# Fermi-surface harmonics and the enhancement of $T_c$ by gap anisotropy

## Premises and statement

**The interaction.** Electrons in a clean crystal with inversion and time-reversal symmetry form spin-singlet pairs through the reduced Hamiltonian

$$H=\sum_{ks}\xi_k c^\dagger_{ks}c_{ks}-\sum_{kk'}V_{kk'}\,b^\dagger_k b_{k'},\qquad b_k=c_{-k\downarrow}c_{k\uparrow}.\tag{1}$$

The label $k$ includes the band, $\xi_k$ is measured from the chemical potential, and positive $V_{kk'}$ means attraction. The kernel is real, bounded, symmetric in $k$ and $k'$, even in each, and inversely proportional to the crystal volume. It vanishes unless both states lie in the shell $|\xi|<k_B\Theta$. Inside the shell it depends on the positions of $k$ and $k'$ on the Fermi surface and not on their energies.

**The weight in the average.** A patch $dS$ of Fermi surface with nonzero velocity $\mathbf v_k$ holds a number of states per unit energy proportional to $dS/|\mathbf v_k|$, taken constant across the shell. Sums over the shell therefore become

$$\sum_k f\to N\int d\xi\,\langle f\rangle,\qquad \langle f\rangle=\frac{\int f\,dS/|\mathbf v_k|}{\int dS/|\mathbf v_k|},\tag{2}$$

where $N$ is the density of states of the crystal for one spin and the surface integrals cover all sheets. Double brackets average over both $k$ and $k'$. Define

$$\lambda(k,k')=NV_{kk'},\qquad \lambda_k=\langle\lambda(k,k')\rangle_{k'},\qquad \bar\lambda=\langle\lambda_k\rangle,$$

and take $\bar\lambda>0$.

**Where the temperature enters.** Both derivations meet the integral

$$L(T)=\int_0^{k_B\Theta}\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT}=\int_0^X\frac{\tanh x}{x}\,dx,\qquad X=\frac{\Theta}{2T}.\tag{3}$$

It falls strictly from infinity to zero as $T$ rises. The equation $\mu L(T)=1$ thus has one root for each $\mu>0$, and the root rises with $\mu$.

Integration by parts, with $\int_0^\infty \ln x\,\mathrm{sech}^2x\,dx=-\ln(4e^\gamma/\pi)$ and $\gamma$ Euler's constant, shows that $L-\ln X$ tends to $\ln(4e^\gamma/\pi)$ at large $X$. Its derivative is $-(1-\tanh X)/X$, so

$$L=\ln\frac{2e^\gamma\Theta}{\pi T}+r,\qquad 0<r=\int_X^\infty\frac{1-\tanh x}{x}\,dx<\frac{e^{-2X}}{X}.\tag{4}$$

The bound uses $1-\tanh x<2e^{-2x}$.

**What is to be shown.** Let $\Lambda$ be the largest eigenvalue of the symmetric matrix $\lambda_{JJ'}$ that represents $\lambda(k,k')$ in orthonormal Fermi-surface harmonics, with $J=0$ labelling the constant. Then

$$\Lambda L(T_c)=1,\qquad \Lambda\ge\lambda_{00}=\bar\lambda,\qquad T_c=\frac{2e^\gamma}{\pi}\,\Theta\,e^{-1/\Lambda},\tag{5}$$

where the last form drops $r$. For the separable kernel $V_{kk'}=V(1+a_k)(1+a_{k'})$ with $\langle a\rangle=0$ and $\lambda=NV$,

$$\Lambda=\lambda_{\rm eff}=\lambda\,(1+\langle a^2\rangle),\qquad \Delta_k\propto 1+a_k.\tag{6}$$

The condition $\langle a\rangle=0$ is a normalisation. Any kernel $f_kf_{k'}$ with $\langle f\rangle\ne0$ takes this form with $V=\langle f\rangle^2$ and $1+a_k=f_k/\langle f\rangle$.

## Route I: the gap equation in a basis of harmonics

**What is linearised.** The starting point is the BCS gap equation for (1), with $E_k=\sqrt{\xi_k^2+|\Delta_k|^2}$:

$$\Delta_k=\sum_{k'}V_{kk'}\frac{\Delta_{k'}}{2E_{k'}}\tanh\frac{E_{k'}}{2k_BT}.$$

Within the shell the right side does not depend on $\xi_k$, so neither does $\Delta_k$. The two halves of the shell contribute equally and cancel the factor 2 in the denominator. With (2),

$$\Delta_k=\langle\lambda(k,k')L_{k'}\Delta_{k'}\rangle_{k'},\qquad L_k=\int_0^{k_B\Theta}\frac{d\xi}{E_k}\tanh\frac{E_k}{2k_BT}.\tag{7}$$

As the gap tends to zero, every $L_k$ tends to the same number $L(T)$, which leaves the average:

$$\Delta_k=L(T)\,\langle\lambda(k,k')\Delta_{k'}\rangle_{k'}.\tag{8}$$

**How the harmonics are built.** Start with $\Phi_0=1$ on the whole Fermi surface. Continue with the monomials in the components of $\mathbf v_k$, the constant included, each restricted to one sheet and set to zero on the others. Gram–Schmidt orthogonalisation with the average (2), discarding dependent functions, gives real functions with

$$\langle\Phi_J\Phi_{J'}\rangle=\delta_{JJ'}.$$

Every harmonic with $J\neq0$ has zero mean, because it is orthogonal to $\Phi_0$. If the velocity is continuous on a compact sheet and takes different values at different points, the Stone–Weierstrass theorem makes the polynomials complete on that sheet. Otherwise further functions are added until the set is complete.

**Why the matrix is symmetric.** Insert $\Delta_k=\sum_J\Delta_J\Phi_J(k)$ in (8), multiply by $\Phi_J(k)$ and average over $k$:

$$\Delta_J=L(T)\sum_{J'}\lambda_{JJ'}\Delta_{J'},\qquad \lambda_{JJ'}=\langle\langle\Phi_J(k)\,\lambda(k,k')\,\Phi_{J'}(k')\rangle\rangle.\tag{9}$$

Both arguments of the kernel now carry the same weight, so $\lambda_{JJ'}=\lambda_{J'J}$. Setting $J'=0$ gives $\lambda_{J0}=\langle\Phi_J\lambda_k\rangle$. The zeroth column therefore lists the expansion coefficients of $\lambda_k$, and its first entry is $\lambda_{00}=\bar\lambda$.

By Parseval's identity $\sum_{JJ'}\lambda_{JJ'}^2=\langle\langle\lambda^2(k,k')\rangle\rangle$, which is finite. The spectral theorem for symmetric Hilbert–Schmidt operators then supplies a complete orthonormal set of eigenvectors $u_n$, with real eigenvalues $\mu_n$ that have no accumulation point other than zero.

**Why the average is a lower bound.** Expand the unit vector of the direction $J=0$ as $\sum_n c_nu_n$, with $\sum_nc_n^2=1$. Then

$$\lambda_{00}=\sum_nc_n^2\mu_n.$$

The average coupling is a weighted mean of the eigenvalues. Since it is positive, there is a positive eigenvalue and hence a largest one, $\Lambda$, and

$$\Lambda-\lambda_{00}=\sum_nc_n^2(\Lambda-\mu_n)\ge0.\tag{10}$$

Equality requires $c_n=0$ whenever $\mu_n<\Lambda$, that is, the constant must itself be an eigenfunction with eigenvalue $\Lambda$. This demands $\lambda_{J0}=0$ for all $J\ne0$. Any variation of $\lambda_k$ over the Fermi surface makes the inequality strict.

**Why the largest eigenvalue counts.** Equation (9) has a nonzero solution when $\mu_nL(T)=1$ for some $n$. Eigenvalues $\mu_n\le0$ give no root, and by (3) the highest root belongs to $\Lambda$.

A solution of finite amplitude at a still higher temperature is excluded as follows. Let $\Delta_k$ be a nonzero solution of (7) and put $\varphi_k=L_k\Delta_k$. Multiply (7) by $\varphi_k^*$ and average:

$$\langle|\varphi_k|^2/L_k\rangle=\langle\langle\varphi_k^*\,\lambda(k,k')\,\varphi_{k'}\rangle\rangle\le\Lambda\langle|\varphi_k|^2\rangle.$$

Because $\tanh x/x$ decreases for positive $x$, $L_k<L(T)$ wherever the gap is nonzero. The left side therefore exceeds $\langle|\varphi_k|^2\rangle/L(T)$, and $\Lambda L(T)>1$. Every nonzero solution lies below the temperature at which $\Lambda L=1$. With (4) and (10), this gives (5).

**The separable kernel has rank one.** Expand $1+a_k=\sum_JA_J\Phi_J(k)$. Then $A_0=1$ because $\langle a\rangle=0$, and Parseval's identity gives $\sum_JA_J^2=1+\langle a^2\rangle$. The matrix is $\lambda_{JJ'}=\lambda A_JA_{J'}$, with $\lambda_{00}=\lambda$, and

$$\sum_{J'}\lambda_{JJ'}A_{J'}=\lambda\,(1+\langle a^2\rangle)\,A_J.$$

Every vector orthogonal to $A$ has eigenvalue zero. Hence the displayed eigenvalue is the largest and $\Delta_J\propto A_J$, which is (6). No expansion in $a_k$ was made. Inserting the kernel in (7) shows that the factor $1+a_k$ also leaves the nonlinear average, so the shape of the gap is the same at all temperatures below $T_c$.

**What the separable value means for other kernels.** Suppose that no eigenvalue is negative, so that $\mu_n^2\le\Lambda\mu_n$. The squared length of the zeroth column then obeys

$$\langle\lambda_k^2\rangle=\sum_J\lambda_{J0}^2=\sum_nc_n^2\mu_n^2\le\Lambda\bar\lambda.$$

Defining $a_k$ by $\lambda_k=\bar\lambda(1+a_k)$ turns this into

$$\Lambda\ge\bar\lambda\,(1+\langle a^2\rangle).\tag{11}$$

Among all such kernels with a given $\lambda_k$, the separable one has the lowest $T_c$.

## Route II: stability of the normal state

**A bound replaces self-consistency.** This route starts again from (1) and uses neither the gap equation nor a basis. For an arbitrary complex field $D_k$ on the shell, even in $k$, define

$$H_D=\sum_{ks}\xi_kc^\dagger_{ks}c_{ks}-\sum_k\left(D_kb_k^\dagger+D_k^*b_k\right),$$

with thermal density matrix $\rho_D$ and grand potential $\Omega_D$. The Gibbs–Bogoliubov inequality bounds the grand potential $\Omega$ of (1):

$$\Omega\le W[D]=\Omega_D+\mathrm{Tr}\,\rho_D(H-H_D).$$

The mean-field state is the one that minimises $W$, and $D=0$ is the normal state.

**Four states for each pair.** The trial Hamiltonian is a sum of independent terms, one for each pair of orbitals $(k\uparrow,-k\downarrow)$. The two singly occupied states have energy $\xi_k$. The empty and doubly occupied states, with energies $0$ and $2\xi_k$, are coupled by $-D_k$ and split to $\xi_k\pm E_k$, where now $E_k=\sqrt{\xi_k^2+|D_k|^2}$. The four Boltzmann factors add up to $4e^{-\xi_k/k_BT}\cosh^2(E_k/2k_BT)$. Therefore

$$\Omega_D=\sum_k\left[\xi_k-2k_BT\ln\left(2\cosh\frac{E_k}{2k_BT}\right)\right],$$

and the pair amplitude is

$$p_k=\mathrm{Tr}\,\rho_Db_k=-\frac{\partial\Omega_D}{\partial D_k^*}=\frac{D_k}{2E_k}\tanh\frac{E_k}{2k_BT}.$$

Independence of the pairs gives $\mathrm{Tr}\,\rho_Db_k^\dagger b_{k'}=p_k^*p_{k'}$ for $k\ne k'$. The terms with $k=k'$ are proportional in number to the volume, and each is inversely proportional to it, so their contribution per volume vanishes in the thermodynamic limit. In that limit

$$W=\Omega_D+\sum_k(D_kp_k^*+D_k^*p_k)-\sum_{kk'}V_{kk'}p_k^*p_{k'}.\tag{12}$$

**The sign of the quadratic term.** Put $\chi_k=\tanh(\xi_k/2k_BT)/2\xi_k$, which is positive. To lowest order $p_k=\chi_kD_k$, and $\Omega_D$ changes by $-\sum_k\chi_k|D_k|^2$. The second term of (12) adds $+2\sum_k\chi_k|D_k|^2$. To second order the change from the normal state is

$$\delta W=\sum_k\chi_k|D_k|^2-\sum_{kk'}V_{kk'}\chi_k\chi_{k'}D_k^*D_{k'}.$$

The first sum is the cost of creating pair amplitude, and the second is the gain from the interaction.

**Why the trial field need not depend on energy.** By (3), the integral of $\chi$ across the shell is $L$. At each point of the Fermi surface define the weighted mean $d_k=L^{-1}\int\chi D\,d\xi$. The gain depends on $D$ through $d_k$ alone, while the cost contains

$$\int\chi|D|^2d\xi=L|d_k|^2+\int\chi|D-d_k|^2d\xi.$$

For given $d_k$ the cost is least when $D=d_k$ across the shell. With that choice and (2),

$$\delta W=NL\,\langle|d|^2\rangle\,\bigl(1-L\,Q[d]\bigr),\qquad Q[d]=\frac{\langle\langle d_k^*\,\lambda(k,k')\,d_{k'}\rangle\rangle}{\langle|d|^2\rangle}.\tag{13}$$

**The first shape to become unstable.** The quotient $Q$ depends on the shape of $d$ and not on its amplitude or on temperature. Let $Q_{\max}$ be its supremum. The normal state is stable against small fields while $LQ_{\max}<1$, and some field lowers $W$ once $LQ_{\max}>1$. Thus

$$Q_{\max}L(T_c)=1.$$

The constant field gives $Q[1]=\bar\lambda$, so $Q_{\max}\ge\bar\lambda$.

To see when the inequality is strict, put $h_k=\lambda_k-\bar\lambda$ and $\sigma^2=\langle h^2\rangle$, and try $d_k=1+th_k$ with real $t$. Since $\langle h\rangle=0$ and $\langle h_k\lambda_k\rangle=\sigma^2$,

$$Q=\frac{\bar\lambda+2t\sigma^2+t^2\langle\langle h_k\lambda(k,k')h_{k'}\rangle\rangle}{1+t^2\sigma^2}.$$

The slope at $t=0$ is $2\sigma^2$. Moving pair amplitude towards the strongly coupled regions raises the gain at first order in $t$ and the cost at second order. Hence $Q_{\max}>\bar\lambda$ whenever $\sigma^2>0$.

**The separable kernel by one inequality.** For this kernel the numerator of $Q$ is a square, and the Cauchy–Schwarz inequality gives

$$Q[d]=\lambda\,\frac{|\langle(1+a)d\rangle|^2}{\langle|d|^2\rangle}\le\lambda\langle(1+a)^2\rangle=\lambda\,(1+\langle a^2\rangle).$$

The linear term $2\langle a\rangle$ vanishes by the normalisation. Equality holds if and only if $d_k\propto1+a_k$. The excitation energy of the trial state is $\sqrt{\xi_k^2+|d_k|^2}$, so the unstable field is the gap function, and (6) follows.

**Why the supremum is an eigenvalue.** A bounded kernel on a surface of finite total weight defines a compact operator, so the positive supremum is attained. The maximiser can be taken real, because for a real symmetric kernel $Q[d]$ is a weighted mean of the quotients of the real and imaginary parts of $d$. Stationarity under $d\to d+\epsilon\eta$ requires

$$\Bigl\langle\eta_k\bigl[\langle\lambda(k,k')d_{k'}\rangle_{k'}-Q_{\max}d_k\bigr]\Bigr\rangle=0$$

for every real $\eta$. The square bracket vanishes, and $Q_{\max}$ is an eigenvalue of the kernel. Any other eigenfunction has $Q$ equal to its own eigenvalue, which therefore cannot exceed $Q_{\max}$. An operator has the same eigenvalues in every complete orthonormal basis, so $Q_{\max}=\Lambda$, and (5) follows.

## Both routes on a two-sheet model of Pb

**What has to be symmetrised.** Take two sheets, A and B, that carry fractions $w_A$ and $w_B=1-w_A$ of the density of states. Assume that $\lambda(k,k')$ equals a constant $g_{ij}=g_{ji}$ for $k$ on sheet $i$ and $k'$ on sheet $j$. Equation (8) becomes

$$\Delta_i=L\sum_jg_{ij}w_j\Delta_j.$$

For coupled sheets of unequal weight the matrix $g_{ij}w_j$ is not symmetric. In the variables $\sqrt{w_i}\,\Delta_i$ it becomes $\sqrt{w_iw_j}\,g_{ij}$, which is symmetric and has the same eigenvalues.

**Two harmonics suffice.** Besides $\Phi_0$, take $\Phi_1=\sqrt{w_B/w_A}$ on A and $\Phi_1=-\sqrt{w_A/w_B}$ on B. Harmonics orthogonal to these two have zero mean on each sheet, so their matrix elements vanish. From (9),

$$\lambda_{00}=w_A^2g_{AA}+2w_Aw_Bg_{AB}+w_B^2g_{BB},$$

$$\lambda_{01}=\sqrt{w_Aw_B}\,\bigl[w_A(g_{AA}-g_{AB})+w_B(g_{AB}-g_{BB})\bigr],$$

$$\lambda_{11}=w_Aw_B\,(g_{AA}-2g_{AB}+g_{BB}).$$

The larger eigenvalue and, for $\lambda_{01}\neq0$, its gap function are

$$\Lambda=\frac{\lambda_{00}+\lambda_{11}}{2}+\sqrt{\left(\frac{\lambda_{00}-\lambda_{11}}{2}\right)^2+\lambda_{01}^2},\qquad \Delta_k\propto1+\frac{\Lambda-\lambda_{00}}{\lambda_{01}}\,\Phi_1(k).\tag{14}$$

**Numbers for the model.** Set $\Theta$ equal to the Debye temperature of Pb, 105 K (compiled value, Wikipedia). Assume $w_A$ = 0.4, $\lambda$ = 0.35 and a separable kernel with $a_A$ = 0.3. These are model parameters, and the results below belong to the model. The normalisation fixes $a_B=-w_Aa_A/w_B$ = −0.200, so $\langle a^2\rangle$ = 0.0600. The matrix elements are $\lambda_{00}=\lambda$, $\lambda_{01}=\lambda\sqrt{\langle a^2\rangle}$ and $\lambda_{11}=\lambda\langle a^2\rangle$.

A nonseparable variant adds $\kappa\,\Phi_1(k)\Phi_1(k')$ to $\lambda(k,k')$, with an assumed $\kappa$ = 0.1. This raises $\lambda_{11}$ by $\kappa$ and leaves $\lambda_k$ unchanged, since $\langle\Phi_1\rangle=0$. Equations (5) and (14) give:

| Kernel | $\lambda_{01}$ | $\lambda_{11}$ | $\Lambda$ | $\Delta_A/\Delta_B$ at $T_c$ | $T_c$ (K) |
|---|---|---|---|---|---|
| Replaced by its average | 0 | 0 | 0.35 | 1 | 6.84 |
| Separable | 0.0857 | 0.0210 | 0.371 | 1.625 | 8.04 |
| Nonseparable | 0.0857 | 0.121 | 0.379 | 1.933 | 8.48 |

At the highest of these temperatures the bound (4) on the dropped term $r$ is 6.8 × 10⁻⁷. The last row has the same $\lambda_k$ as the separable row and a higher $T_c$, in agreement with (11). The couplings $\lambda_k$ alone therefore do not fix $T_c$.

**The same numbers without a matrix.** With $y=d_A/d_B$, the quotient of Route II is

$$Q=\frac{w_A^2g_{AA}y^2+2w_Aw_Bg_{AB}y+w_B^2g_{BB}}{w_Ay^2+w_B}.$$

For the nonseparable kernel its maximum lies at $y$ = 1.933 and has the value 0.379, reproducing the last row.

**How the gain in coupling reaches $T_c$.** Let $T_{c0}$ belong to the averaged kernel, at the same $\Theta$ and $\bar\lambda$. For the separable kernel, (5) and (6) give

$$\ln\frac{T_c}{T_{c0}}=\frac1\lambda-\frac1{\lambda_{\rm eff}}=\frac{\langle a^2\rangle}{\lambda\,(1+\langle a^2\rangle)}.$$

The factor $1/\lambda$ amplifies the change at weak coupling. In the model, a rise of 6.0 per cent in the coupling raises $T_c$ by 18 per cent.

The transition temperature $T_c$ of the two-sheet model is plotted against $a_A$, with $\Theta$ = 105 K, $w_A$ = 0.4 and the average coupling $\lambda$ = 0.35 held fixed. For the separable kernel it rises from $T_{c0}$ = 6.84 K, at first quadratically in $a_A$. The nonseparable kernel with $\kappa$ = 0.1 starts from the same value and lies higher at every nonzero $a_A$, in agreement with (11).

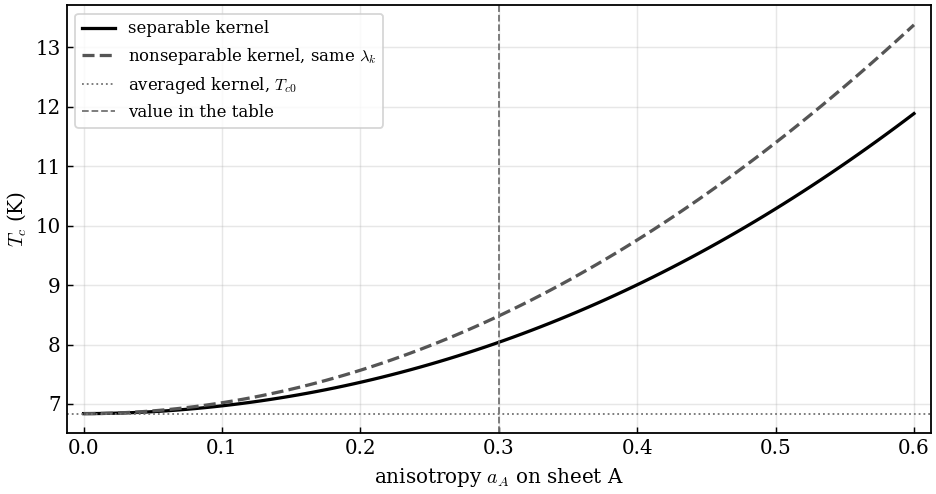

## What each route assumes

**Shared premises.** Both routes use the clean, static Hamiltonian (1) at mean-field level, with a real, symmetric, bounded kernel of positive average. Both use one cutoff for all sheets and a density of states that is constant across the shell. These premises let a single function $L(T)$ multiply the whole kernel. The exponential form in (5) further requires $T_c\ll\Theta$, with the error bounded by (4). The inequality $T_c\ge T_{c0}$ does not need that condition, since it follows from the monotonic fall of $L$.

**Route I.** It takes the BCS gap equation as given and identifies $T_c$ with the highest temperature at which a solution of vanishing amplitude exists. It needs a complete orthonormal set containing the constant, and it uses the spectral theorem. No property of the harmonics beyond these enters (9) to (11). It proves that no nonzero solution exists above $T_c$, but it compares no grand potentials.

**Route II.** It assumes the thermodynamic limit, restricts the states to the family $\rho_D$, and identifies $T_c$ with the loss of local stability of the normal state within that family. It needs no basis. The bound $Q_{\max}\ge\bar\lambda$ and the separable result follow from trial fields and the Cauchy–Schwarz inequality, and compactness enters when $Q_{\max}$ is identified with an eigenvalue. It proves that a paired trial state lies below the normal state for $T<T_c$, but the expansion (13) says nothing about fields of large amplitude.

**The premise of no mass renormalisation.** Route II is tied to (1), which contains no renormalisation factor. The eigenvalue argument of Route I needs just a linear equation that can be symmetrised. Take as an alternative premise that the left side of (8) is $Z_k\Delta_k$, with $Z_k=1+\lambda_k>0$. The function $\sqrt{Z_k}\,\Delta_k$ then obeys (8) with the symmetric kernel $\lambda(k,k')/\sqrt{Z_kZ_{k'}}$, whose largest eigenvalue $\Lambda_Z$ replaces $\Lambda$. Repeating the step to (10) with the normalised function $\sqrt{Z_k/\langle Z\rangle}$ in place of $\Phi_0$ gives $\Lambda_Z\ge\bar\lambda/(1+\bar\lambda)$, which is the value for the averaged kernel. A separable kernel still has rank one, and

$$\Lambda_Z=\lambda\left\langle\frac{(1+a_k)^2}{1+\lambda(1+a_k)}\right\rangle,\qquad \Delta_k\propto\frac{1+a_k}{1+\lambda(1+a_k)}.$$

For the separable two-sheet model, anisotropy now multiplies the eigenvalue by 1.032 instead of 1.060, and the gap ratio is 1.430 instead of 1.625. The enhancement holds under either premise, while the forms (6) are those for $Z_k=1$.